# Polarisable embedding: energy and Fock operator, worked through to Li⁺ among model water molecules

I use Hartree atomic units, so the electron has charge $-1$, $4\pi\varepsilon_0=1$, and a polarisability is a volume. The quantum region consists of nuclei with charges $Z_A$ at $\mathbf R_A$ and a closed-shell Hartree–Fock determinant. Its orbitals are expanded in a fixed real basis $\chi_m$ with overlap matrix $S$. The density matrix is $P_{mn}=2\sum_i C_{mi}C_{ni}$, where $i$ runs over the occupied orbitals. Sums over $m,n$ include all ordered pairs.

The environment consists of molecules that carry fixed point charges $q_j$ at $\mathbf r_j$ and one polarisable site each, at $\mathbf R_k$, with isotropic polarisability $\alpha_k>0$. A site does not feel the charges of its own molecule. All positions are fixed, and the two regions interact through Coulomb forces alone. A point dipole $\boldsymbol\mu$ at the origin has the potential $\boldsymbol\mu\cdot\mathbf r/r^3$, and its energy in a field $\mathbf E$ is $-\boldsymbol\mu\cdot\mathbf E$. Bold $\mathbf E$ denotes a field and italic $E$ an energy.

## Problem 1. The energy of the induced dipoles

*Each of $N$ sites feels a field $\mathbf E_{0,k}$ from sources other than the induced dipoles. Find the dipoles and their energy.*

**Solution.** I start from trial dipoles $\boldsymbol\nu_k$. Creating one costs $\nu_k^2/2\alpha_k$, because this is the quadratic cost for which a lone site, minimising $\nu^2/2\alpha-\boldsymbol\nu\cdot\mathbf E$, acquires the dipole $\alpha\mathbf E$.

The negative gradient of the dipole potential gives the field of dipole $l$ at site $k$ as $T_{kl}\boldsymbol\nu_l$, with

$$T_{kl}=\frac{3}{r_{kl}^3}\left(\mathbf n_{kl}\mathbf n_{kl}^{\mathsf T}-\tfrac13\right),\qquad T_{kk}=0 .$$

Here $r_{kl}$ is the distance between the sites and $\mathbf n_{kl}$ is the unit vector along their connecting line. Each pair contributes $-\boldsymbol\nu_k\cdot T_{kl}\boldsymbol\nu_l$ once. I stack dipoles and fields into vectors with three components per site and put the polarisabilities into a diagonal matrix $\alpha$. The energy is then

$$U(\boldsymbol\nu)=\tfrac12\,\boldsymbol\nu\cdot A\boldsymbol\nu-\boldsymbol\nu\cdot\mathbf E_0,\qquad A=\alpha^{-1}-T. \tag{1}$$

The matrix $A$ is symmetric. I take it to be positive definite and write $B=A^{-1}$, which is then symmetric and positive definite too. Completing the square gives

$$U=\tfrac12(\boldsymbol\nu-B\mathbf E_0)\cdot A(\boldsymbol\nu-B\mathbf E_0)-\tfrac12\,\mathbf E_0\cdot B\mathbf E_0 .$$

The first term is positive unless $\boldsymbol\nu=B\mathbf E_0$. The minimum is therefore unique:

$$\boldsymbol\mu=(\alpha^{-1}-T)^{-1}\mathbf E_0,\qquad E_{\rm pol}=-\tfrac12\,\boldsymbol\mu\cdot\mathbf E_0 . \tag{2}$$

The half comes from a balance of two terms. The interaction with the sources is $-\boldsymbol\mu\cdot\mathbf E_0$, while creating the dipoles and coupling them to one another costs $\tfrac12\boldsymbol\mu\cdot A\boldsymbol\mu=\tfrac12\boldsymbol\mu\cdot\mathbf E_0$.

## Problem 2. When the minimum exists

*Find when $A$ is positive definite for two equal sites, and give a sufficient condition for $N$ sites.*

**Solution.** For two sites a distance $r$ apart, $T_{12}$ has the eigenvalue $2/r^3$ along their axis and $-1/r^3$ twice across it. Symmetric and antisymmetric combinations of the two dipoles diagonalise $A$. Its eigenvalues are $1/\alpha\mp2/r^3$ for the axial modes and $1/\alpha\pm1/r^3$, each twice, for the transverse modes. So $A$ is positive definite when $r^3>2\alpha$. For $r^3<2\alpha$, the energy (1) falls without bound along the head-to-tail mode.

For $N$ sites I use the norm $2/r_{kl}^3$ of each block, together with $2\nu_k\nu_l\le\nu_k^2+\nu_l^2$ for the dipole lengths:

$$\boldsymbol\nu\cdot T\boldsymbol\nu\le\sum_k\sum_{l\ne k}\frac{2\nu_k\nu_l}{r_{kl}^3}\le\sum_k\nu_k^2\sum_{l\ne k}\frac{2}{r_{kl}^3}.$$

Hence $A$ is positive definite if

$$\alpha_k\sum_{l\ne k}\frac{2}{r_{kl}^3}<1\quad\text{for every }k. \tag{3}$$

## Problem 3. Bringing in the electrons

*Express $\mathbf E_0$ and the total energy through the density matrix.*

**Solution.** I define the potential integrals

$$W_{mn}(\mathbf R)=\int\frac{\chi_m(\mathbf r)\chi_n(\mathbf r)}{|\mathbf R-\mathbf r|}\,d^3r .$$

The electrons produce the potential $-\sum_{mn}P_{mn}W_{mn}$. Their field at site $k$ is its negative gradient, $\sum_{mn}P_{mn}\mathbf E_k(mn)$, where

$$\mathbf E_k(mn)=\nabla W_{mn}(\mathbf R_k)=-\int\chi_m\chi_n\,\frac{\mathbf R_k-\mathbf r}{|\mathbf R_k-\mathbf r|^3}\,d^3r . \tag{4}$$

With this convention the electron's negative charge is contained in the field integral. Let $\mathbf E_{\rm fix}$ be the stacked field of the nuclei and of the fixed charges on other molecules. The polarising field is

$$\mathbf E_0[P]=\mathbf E_{\rm fix}+\sum_{mn}P_{mn}\mathbf E(mn). \tag{5}$$

The fixed charges also act directly on the electrons, through the matrix of electrostatic embedding,

$$v_{mn}=-\sum_jq_jW_{mn}(\mathbf r_j).$$

Let $h$ contain the kinetic energy and the attraction to the nuclei. With two-electron integrals in charge-density notation, the electronic energy of the bare quantum region is

$$E_{\rm HF}=\operatorname{Tr}Ph+\tfrac12\operatorname{Tr}PG,\qquad G_{mn}=\sum_{m'n'}P_{m'n'}\left[(mn|m'n')-\tfrac12(mm'|nn')\right].$$

I collect the nucleus–nucleus, nucleus–charge and intermolecular charge–charge energies in a constant $V_c$. The total energy is

$$E[P]=E_{\rm HF}+\operatorname{Tr}Pv+V_c-\tfrac12\,\mathbf E_0[P]\cdot B\,\mathbf E_0[P]. \tag{6}$$

The fixed-charge term is linear in $P$, whereas the polarisation term is quadratic.

## Problem 4. The Fock operator

*Find the matrix $F$ defined by $\delta E=\operatorname{Tr}F\,\delta P$. Account for the half in (2) and for the dependence of the dipoles on $P$.*

**Solution.** The first three terms of (6) give $h+G+v$. For the last term I write $E_{\rm pol}=U(\boldsymbol\mu[P];P)$ and apply the chain rule:

$$f_{mn}\equiv\frac{\partial E_{\rm pol}}{\partial P_{mn}}=-\boldsymbol\mu\cdot\mathbf E(mn)+(A\boldsymbol\mu-\mathbf E_0)\cdot\frac{\partial\boldsymbol\mu}{\partial P_{mn}} .$$

The bracket is the gradient of $U$ with respect to the dipoles, and it vanishes at the minimum. Provided the dipoles solve (2) for the current density,

$$\boxed{F_{mn}=h_{mn}+G_{mn}+v_{mn}+f_{mn},\qquad f_{mn}=-\sum_k\boldsymbol\mu_k\cdot\mathbf E_k(mn).} \tag{7}$$

This contains neither a half nor a derivative of the dipoles.

To see where the half went, I differentiate $-\tfrac12\boldsymbol\mu\cdot\mathbf E_0$ directly, using $\partial\boldsymbol\mu/\partial P_{mn}=B\,\mathbf E(mn)$:

$$f_{mn}=-\tfrac12\,\boldsymbol\mu\cdot\mathbf E(mn)-\tfrac12\,\mathbf E_0\cdot B\,\mathbf E(mn).$$

Since $B$ is symmetric, the second term equals the first. In this form of the energy the dipole response supplies the missing half. In the stationary form (1) it contributes nothing.

Inserting (4) into (7) shows that $f$ is the matrix of the local operator

$$\hat f(\mathbf r)=-\sum_k\frac{\boldsymbol\mu_k\cdot(\mathbf r-\mathbf R_k)}{|\mathbf r-\mathbf R_k|^3},$$

which is the electron's charge times the potential of the induced dipoles.

Because $E_{\rm pol}$ is quadratic in $P$, its expansion ends at second order:

$$E_{\rm pol}[P+\delta P]=E_{\rm pol}[P]+\operatorname{Tr}f\,\delta P-\tfrac12\,\delta\mathbf E_0\cdot B\,\delta\mathbf E_0,$$

with $\delta\mathbf E_0=\sum_{mn}\delta P_{mn}\mathbf E(mn)$. The dipole response thus survives in the second derivative, where it cannot raise the energy.

## Problem 5. The energy at self-consistency

*Recover the total energy from the orbital energies without double counting.*

**Solution.** Making (6) stationary under orthonormal variations of the orbitals gives the Roothaan equations $FC=SC\varepsilon$, with $F$ from (7). A self-consistent density reproduces itself along the chain $P\to\mathbf E_0\to\boldsymbol\mu\to F\to P$. At that point $\tfrac12\operatorname{Tr}PF=\sum_i\varepsilon_i$, and so

$$\sum_i\varepsilon_i+\tfrac12\operatorname{Tr}P(h+v)=E_{\rm HF}+\operatorname{Tr}Pv+\tfrac12\operatorname{Tr}Pf .$$

Equations (5) and (7) give $\tfrac12\operatorname{Tr}Pf=-\tfrac12\boldsymbol\mu\cdot(\mathbf E_0-\mathbf E_{\rm fix})$. This is the part of $E_{\rm pol}$ that involves the electronic field. Adding the remaining part and the constant, I obtain

$$E=\sum_i\varepsilon_i+\tfrac12\operatorname{Tr}P(h+v)+V_c-\tfrac12\,\boldsymbol\mu\cdot\mathbf E_{\rm fix}. \tag{8}$$

## Problem 6. A polarisable Li⁺ ion

*Place a nucleus with $Z$ = 3 at the origin and put its two electrons into one orbital built from an $s$ and a $p_z$ function. Find $E_{\rm HF}$, $G$ and $W$.*

**Solution.** I choose the orthonormal pair

$$\chi_s=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad\chi_p=\sqrt{\zeta^5/\pi}\;z\,e^{-\zeta r},$$

and the orbital $\phi=\chi_s\cos t+\chi_p\sin t$. Then $P_{ss}=2\cos^2t$, $P_{sp}=P_{ps}=\sin2t$ and $P_{pp}=2\sin^2t$. Both functions have kinetic energy $\zeta^2/2$, and their mean values of $1/r$ are $\zeta$ and $\zeta/2$. Therefore

$$h_{ss}=\tfrac12\zeta^2-Z\zeta,\qquad h_{pp}=\tfrac12\zeta^2-\tfrac12Z\zeta,\qquad h_{sp}=0 .$$

For the repulsion integrals I use the multipole expansion of $1/r_{12}$. In the variable $x=\zeta r$ the radial densities are $\rho_{ss}=4x^2e^{-2x}$, $\rho_{sp}=(4/\sqrt3)\,x^3e^{-2x}$ and $\rho_{pp}=\tfrac43x^4e^{-2x}$. I define

$$I_L[\rho,\rho']=\zeta\iint\rho(x)\rho'(x')\,\frac{x_<^L}{x_>^{L+1}}\,dx\,dx',$$

where $x_<$ and $x_>$ are the smaller and the larger of $x$ and $x'$. The integrals that parity allows are

$$J_{ss}=(ss|ss)=I_0[\rho_{ss},\rho_{ss}]=\tfrac58\zeta,\qquad J_{sp}=(ss|pp)=I_0[\rho_{ss},\rho_{pp}]=\tfrac7{16}\zeta,$$

$$K=(sp|sp)=\tfrac13I_1[\rho_{sp},\rho_{sp}]=\tfrac7{96}\zeta,$$

$$J_{pp}=(pp|pp)=I_0[\rho_{pp},\rho_{pp}]+\tfrac4{25}I_2[\rho_{pp},\rho_{pp}]=\tfrac{501}{1280}\zeta .$$

They give

$$G_{ss}=\tfrac12P_{ss}J_{ss}+P_{pp}(J_{sp}-\tfrac12K),\qquad G_{pp}=\tfrac12P_{pp}J_{pp}+P_{ss}(J_{sp}-\tfrac12K),$$

$$G_{sp}=P_{sp}(\tfrac32K-\tfrac12J_{sp}).$$

At $t=0$ the energy is $\zeta^2-2Z\zeta+\tfrac58\zeta$, which is least at $\zeta=Z-\tfrac5{16}$. I keep this exponent from here on. Collecting powers of $\sin^2t$ gives

$$E_{\rm HF}(t)=-\zeta^2+\kappa\sin^2t+\eta\sin^4t,$$

with $\kappa=\zeta(Z-\tfrac1{12})$ and $\eta=J_{ss}+J_{pp}-2J_{sp}-4K$. Their values are 7.84 and −0.404 hartree. Both $\kappa$ and $\kappa+\eta$ are positive, so the free ion has its minimum at $t=0$.

For the coupling I need the moments $\langle s|z|p\rangle=1/\zeta$ and $\langle p|r^2P_2(\cos\theta)|p\rangle=3/\zeta^2$, where $P_2$ is the Legendre polynomial and $\theta$ the polar angle. The first gives the ion's dipole, $d=-2\sin(2t)/\zeta$. As a premise of the model I omit charge penetration and use the exterior multipole forms at all environment positions:

$$W_{ss}=\frac1r,\qquad W_{sp}=\frac{\cos\theta}{\zeta r^2},\qquad W_{pp}=\frac1r+\frac{3P_2(\cos\theta)}{\zeta^2r^3}. \tag{9}$$

## Problem 7. Three water neighbours

*Put three model water molecules on rays from the nucleus to three corners of a regular tetrahedron centred on it. Reduce the embedding terms by symmetry.*

**Solution.** The rays have $\cos\theta=\tfrac13$ and azimuths $0$ and $\pm2\pi/3$. Each molecule has a charge $-q$ and a polarisability $\alpha$ at its oxygen site, a distance $R$ from the nucleus. A charge $+q$ at $R'=R+\ell$ on the same ray stands for both hydrogen atoms.

I assume $R$ = 2.0 Å, $\ell$ = 0.5 Å, $q$ = 0.8 and $\alpha$ = 1.5 Å³. All numerical results below belong to this model. The fraction of $\chi_p^2$ lying beyond $R$, which (9) treats as lying inside, is $\Gamma(5,2\zeta R)/4!$ = 1.3 × 10⁻⁵, with $\Gamma$ the upper incomplete gamma function.

Two points at radii $x$ and $y$ on different rays are separated by

$$D(x,y)=\sqrt{x^2+y^2+\tfrac23xy}.$$

The oxygen sites form an equilateral triangle of side $a=D(R,R)$. Condition (3) reads $4\alpha/a^3<1$. The left side is 0.172, so the dipoles have a unique minimum.

That minimum shares the $C_{3v}$ symmetry of the field. Each dipole therefore has a component $\mu_\rho$ pointing away from the $z$ axis and a component $\mu_z$ along it, and I write all site vectors as pairs $(\rho,z)$. A scalar product of stacked vectors is three times the product of the pairs.

The $z$ components are perpendicular to the triangle, so each of the two neighbours contributes $-\mu_z/a^3$ to the field at a site. The outward unit vectors of two sites have projections $\sqrt3/2$ and $-\sqrt3/2$ on their connecting line, and their scalar product is $-\tfrac12$. Each neighbour thus contributes $(-\tfrac94+\tfrac12)\mu_\rho/a^3$ to the outward field. The two components do not mix, and (2) becomes

$$\mu_\rho=\frac{E_{0,\rho}}{1/\alpha+7/(2a^3)},\qquad\mu_z=\frac{E_{0,z}}{1/\alpha+2/a^3}. \tag{10}$$

Taking the gradients of (9) at an oxygen site gives the field integrals

$$\mathbf E(ss)=-\frac{(2\sqrt2,\;1)}{3R^2},\qquad\mathbf E(sp)=-\frac{(2\sqrt2,\;-2)}{3\zeta R^3},\qquad\mathbf E(pp)=\mathbf E(ss)+\frac{(4\sqrt2,\;11)}{3\zeta^2R^4}.$$

Unit charges at radius $x$ on the other two rays produce the field $\mathbf g(x)$ at this site, so

$$\mathbf E_{\rm fix}=-Z\,\mathbf E(ss)+q\,[\mathbf g(R')-\mathbf g(R)],\qquad\mathbf g(x)=\frac{2\left(\sqrt2\,(2R+x),\;R-x\right)}{3D(R,x)^3}.$$

With $\Delta_n=R^{-n}-R'^{-n}$ and $P_2(\tfrac13)=-\tfrac13$, the fixed-charge terms are

$$v_{ss}=3q\Delta_1,\qquad v_{sp}=\frac{q\Delta_2}{\zeta},\qquad v_{pp}=v_{ss}-\frac{3q\Delta_3}{\zeta^2},$$

$$V_c=-3Zq\Delta_1+3q^2\left[\frac1{D(R,R)}+\frac1{D(R',R')}-\frac2{D(R,R')}\right].$$

## Problem 8. The self-consistent cluster

*Solve for the ion and the dipoles together. Then multiply $f$ in (7) by a factor $\lambda$ and find what a wrong factor does.*

**Solution.** For a given $t$, equations (5) and (10) give the dipoles, and (7) gives

$$f_{mn}=-3\left[\mu_\rho E_\rho(mn)+\mu_zE_z(mn)\right].$$

The Roothaan equations require that $F$ have no matrix element between $\phi$ and the orthogonal orbital $-\chi_s\sin t+\chi_p\cos t$:

$$\tfrac12(F_{pp}-F_{ss})\sin2t+F_{sp}\cos2t=0. \tag{11}$$

The left side equals $\tfrac14\operatorname{Tr}(F\,dP/dt)=\tfrac14\,dE/dt$. Its root near zero is $t_1$ = −0.00371, and $\phi$ is then the lower eigenvector of $F$. Direct minimisation of (6) over $|t|\le1$, without any Fock matrix, gives −0.00371.

The induced dipoles have $\mu_\rho$ = 0.503 and $\mu_z$ = 0.203 atomic units. The ion acquires the dipole $d$ = 0.00552 atomic units. It is positive, so the electrons shift away from the side that holds the negative oxygen sites.

Relative to the free ion and three separated molecules, the energy divides as follows.

| Term | Energy (eV) |
|---|---|
| Distortion of the ion, $E_{\rm HF}(t_1)+\zeta^2$ | 0.0029 |
| Fixed charges, $\operatorname{Tr}Pv+V_c$ | -3.2246 |
| Polarisation, $E_{\rm pol}$ | -1.3530 |
| Sum | -4.5746 |

The total energy is -7.39077 hartree from (6) and -7.39077 hartree from the orbital-energy form (8).

Both denominators in (10) exceed $1/\alpha$, so the neighbours depolarise one another. Setting $T=0$ at the same field would give a polarisation energy of −1.55 eV. Dropping the electronic field from (5) would expose the sites to the unscreened nucleus and give −14.6 eV.

The embedding enters the Fock matrix through these elements:

| Element | Fixed charges $v$ (eV) | Induced dipoles $f$ (eV) |
|---|---|---|
| $ss$ | 3.456 | 3.095 |
| $sp$ | 0.204 | 0.191 |
| $pp$ | 3.374 | 3.002 |

The induced dipoles turn their negative ends towards the ion, so $f_{ss}$ is positive although $E_{\rm pol}$ is negative. The element $\zeta f_{sp}$ is the $z$ component of their field at the nucleus. It has the same sign as the fixed-charge field $\zeta v_{sp}$ and adds to the polarisation of the ion.

Now I replace $f$ by $\lambda f$. The choice $\lambda=0$ leaves the dipoles out of the orbital equation. The choice $\lambda=\tfrac12$ results from differentiating $-\tfrac12\boldsymbol\mu\cdot\mathbf E_0$ with frozen dipoles. The choice $\lambda=2$ results from dropping the half and then adding the dipole response as well. In each case I solve (11) for $t_\lambda$, keeping the dipoles consistent with the density, and evaluate the unchanged energy (6).

| $\lambda$ | Ion dipole $d$ (atomic units) | Orbital energy (eV) | $E(t_\lambda)-E(t_1)$ (meV) |
|---|---|---|---|
| 0 | 0.00285 | -71.96 | 0.682 |
| 1/2 | 0.00418 | -70.41 | 0.171 |
| 1 | 0.00552 | -68.87 | 0 |
| 2 | 0.00820 | -65.77 | 0.689 |

To check the last column by hand, I keep the quadratic term of the ion and the linear term of the embedding, with $f_{sp}$ taken at $t=0$:

$$E(t)\approx E(0)+\kappa t^2+4(v_{sp}+f_{sp})\,t .$$

To the same order (11) gives $t_\lambda\approx-2(v_{sp}+\lambda f_{sp})/\kappa$, and hence

$$E(t_\lambda)-E(t_1)\approx\frac{4f_{sp}^2}{\kappa}\,(\lambda-1)^2 .$$

The coefficient is 0.676 meV, and the largest deviation of this estimate from the three nonzero entries is 1.9 per cent.

A wrong factor thus enters the total energy at second order in $\lambda-1$, but it enters the ion's dipole and the orbital energy at first order. Keeping the half raises the total energy by 0.171 meV. It also reduces the ion's dipole by 24 per cent and lowers the orbital energy by 1.55 eV, which differs from $f_{ss}/2$ by 0.015 per cent. The minimum of the energy that contains $-\tfrac12\boldsymbol\mu\cdot\mathbf E_0$ is reached with the full Fock term $-\sum_k\boldsymbol\mu_k\cdot\mathbf E_k(mn)$.

Replacing $f$ by $\lambda f$ in (11) and evaluating the unchanged energy (6) gives the four points in the plot, all for the same cluster with $R$ = 2.0 Å, $\ell$ = 0.5 Å, $q$ = 0.8 and $\alpha$ = 1.5 Å³. They lie close to the estimate $4f_{sp}^2(\lambda-1)^2/\kappa$, drawn as a curve with its minimum at $\lambda=1$. Leaving $f$ out and doubling it raise the energy by nearly the same amount, and keeping the half costs about a quarter as much.

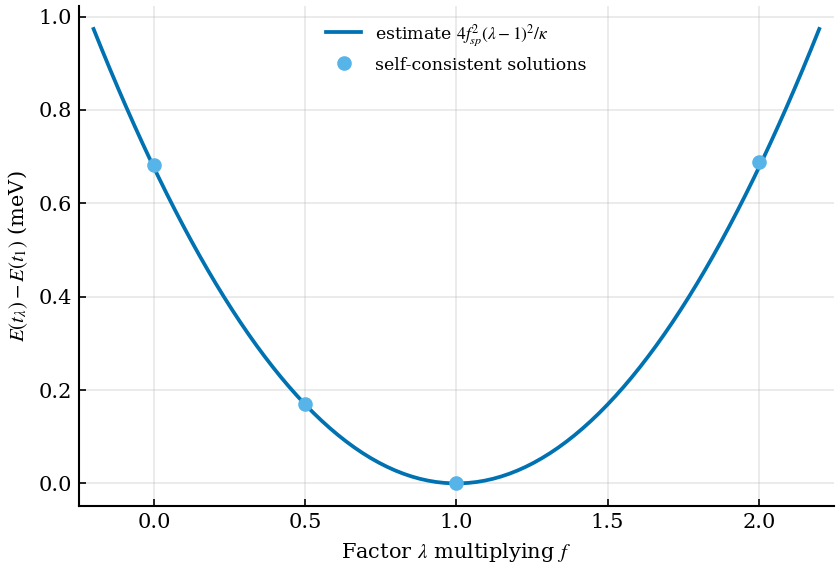

